**Chemical potential near Tc and the cusp of the heat capacity of the ideal Bose gas**

**Conventions**

N noninteracting bosons of mass m, all in one internal state, fill a box of fixed volume V in the thermodynamic limit. Energies are ħ²q²/(2m) for wavevector q, measured from the lowest level. Write

a = −μ/(kT) ≥ 0, λ = h/√(2πmkT), t = (T − Tc)/Tc, c = C_V/(Nk),

g(s) = Σ e^(−la)/l^s, summed over l = 1, 2, 3, …

Thus dg(s)/da = −g(s−1) for a > 0, and g(s) → ζ(s) as a → 0⁺ if s > 1. The condensation temperature follows from (N/V) λ(Tc)³ = ζ(3/2).

**Statement**

At fixed density, as t → 0⁺,

μ = −[9 ζ(3/2)²/(16π)] kTc t² + O(t³), with coefficient 1.222.

C_V is continuous at Tc, but its slope dC_V/dT falls across Tc by

[27 ζ(3/2)²/(16π)] Nk/Tc = 3.666 Nk/Tc.

Along an isochore the transition is of third order in Ehrenfest's sense.

**Wrong attempt (its conclusion is false)**

Above Tc,

(1) c = (15/4) g(5/2)/g(3/2) − (9/4) g(3/2)/g(1/2),

(2) T dc/dT = (45/8) g(5/2)/g(3/2) − (9/4) g(3/2)/g(1/2) − (27/8) g(3/2)² g(−1/2)/g(1/2)³.

(3) "As a → 0⁺, g(1/2) diverges, so both terms with g(1/2) in the denominator vanish."

This leaves T dc/dT = (45/8) ζ(5/2)/ζ(3/2) = 2.89, which equals the slope below Tc. The attempt concludes that C_V has no cusp.

**Symptom**

Solve g(3/2) = ζ(3/2)(1 + t)^(−3/2) numerically for a and insert the root in (1). The quotient [c(t) − c(0)]/t is −0.721 at t = 0.05 and −0.776 at t = 0.001. Both values are negative, whereas the attempt claims a positive limit.

**Faulty line**

Line (3) is at fault. The numerator g(−1/2) diverges as well, and it does so at the same rate as g(1/2)³. Their quotient has the finite limit 1/(2π), so the last term of (2) survives.

**Mended derivation**

*Equations (1) and (2).* Above Tc, the Bose–Einstein integrals give N = (V/λ³) g(3/2) and U = (3/2) kT (V/λ³) g(5/2). At fixed N/V, g(3/2) is proportional to T^(−3/2), hence

T da/dT = (3/2) g(3/2)/g(1/2).

Put r = g(5/2)/g(3/2), p = g(3/2)/g(1/2) and w = g(3/2)² g(−1/2)/g(1/2)³. Then

T dr/dT = (3/2)(r − p),
T dp/dT = (3/2)(w − p).

Since U = (3/2) NkT r, differentiation gives c = (15/4) r − (9/4) p, which is (1). A second differentiation gives T dc/dT = (45/8) r − (9/4) p − (27/8) w, which is (2).

*Small a.* For 0 < a < 2π and s not a positive integer,

g(s) = Γ(1−s) a^(s−1) + Σ ζ(s−j)(−a)^j/j!, summed over j = 0, 1, 2, …

Therefore

g(3/2) = ζ(3/2) − 2√(πa) + O(a),
g(1/2) = √(π/a) + O(1),
g(−1/2) = (√π/2) a^(−3/2) + O(1).

*Chemical potential.* The condition g(3/2) = ζ(3/2)(1 + t)^(−3/2) becomes 2√(πa) + O(a) = (3/2) ζ(3/2) t + O(t²). Squaring gives a = 9 ζ(3/2)² t²/(16π) + O(t³), and μ = −akT gives the stated law.

*Slope.* As a → 0⁺, p → 0 and w → ζ(3/2)²/(2π). Hence

T dc/dT → (45/8) ζ(5/2)/ζ(3/2) − 27 ζ(3/2)²/(16π) = −0.777.

Below Tc, a = 0 and U = (3/2) NkT (T/Tc)^(3/2) ζ(5/2)/ζ(3/2), so

c = (15/4) [ζ(5/2)/ζ(3/2)] (T/Tc)^(3/2).

This meets (1) at Tc, where c = 1.93, and its slope there is T dc/dT = (45/8) ζ(5/2)/ζ(3/2). The difference of the two slopes is the stated fall.

*Order.* At fixed V and N, ∂²F/∂T² = −C_V/T. The free energy F and its first two temperature derivatives are continuous, while the third rises by [27 ζ(3/2)²/(16π)] Nk/Tc² on passing Tc from below.

**Size of the error for a rubidium-87 box gas**

Treat the atoms as ideal, with mass 87 amu and an assumed density of 10¹³ cm⁻³. Then Tc = 85.7 nK. At t = 0.05 the leading law gives μ/k = −0.262 nK, and the numerical root gives −0.254 nK.

| Heat capacity at t = 0.05 | C_V/(Nk) |
|---|---|
| Tangent with the wrong slope | 2.070 |
| Tangent with the mended slope | 1.887 |
| Equation (1) with the numerical root | 1.890 |

The slip raises the tangent estimate by 27 ζ(3/2)² t/(16π) = 0.183 Nk. Compared with equation (1), the wrong tangent is too high by 0.180 Nk, or 9.6 percent.

The plot below shows C_V/(Nk) above Tc from equation (1) with the numerical root, together with the two tangents drawn from the common value 1.93 at Tc. The heat capacity falls from the start and stays close to the mended tangent, while the tangent with the wrong slope rises away from it.

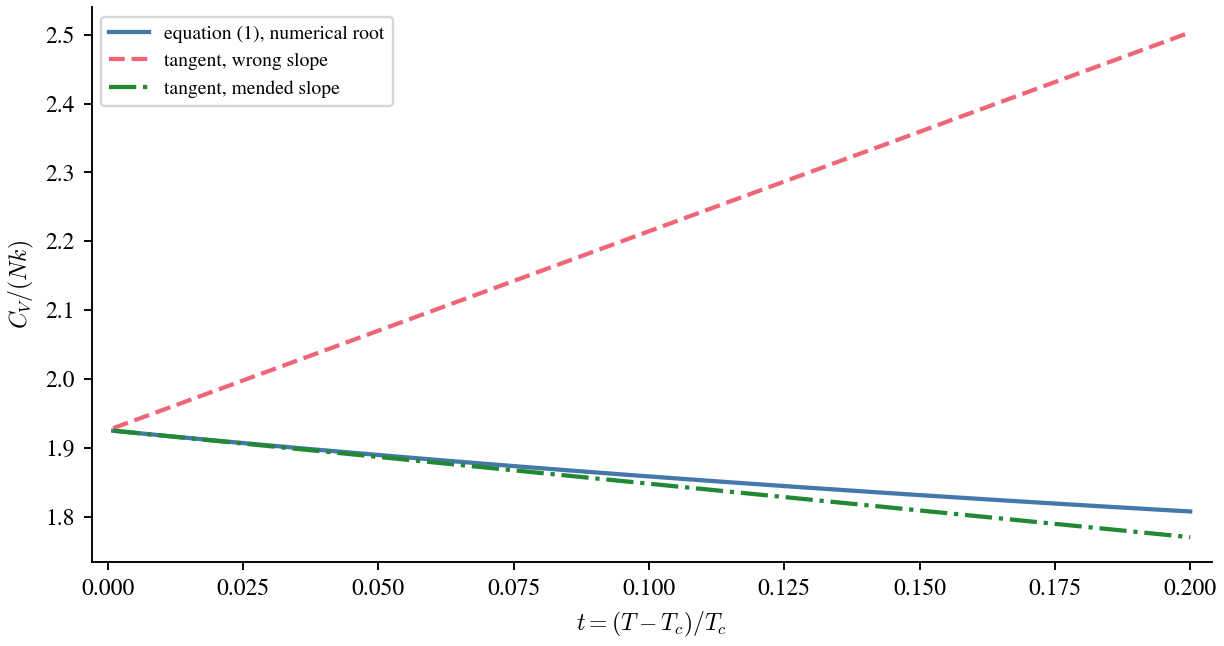

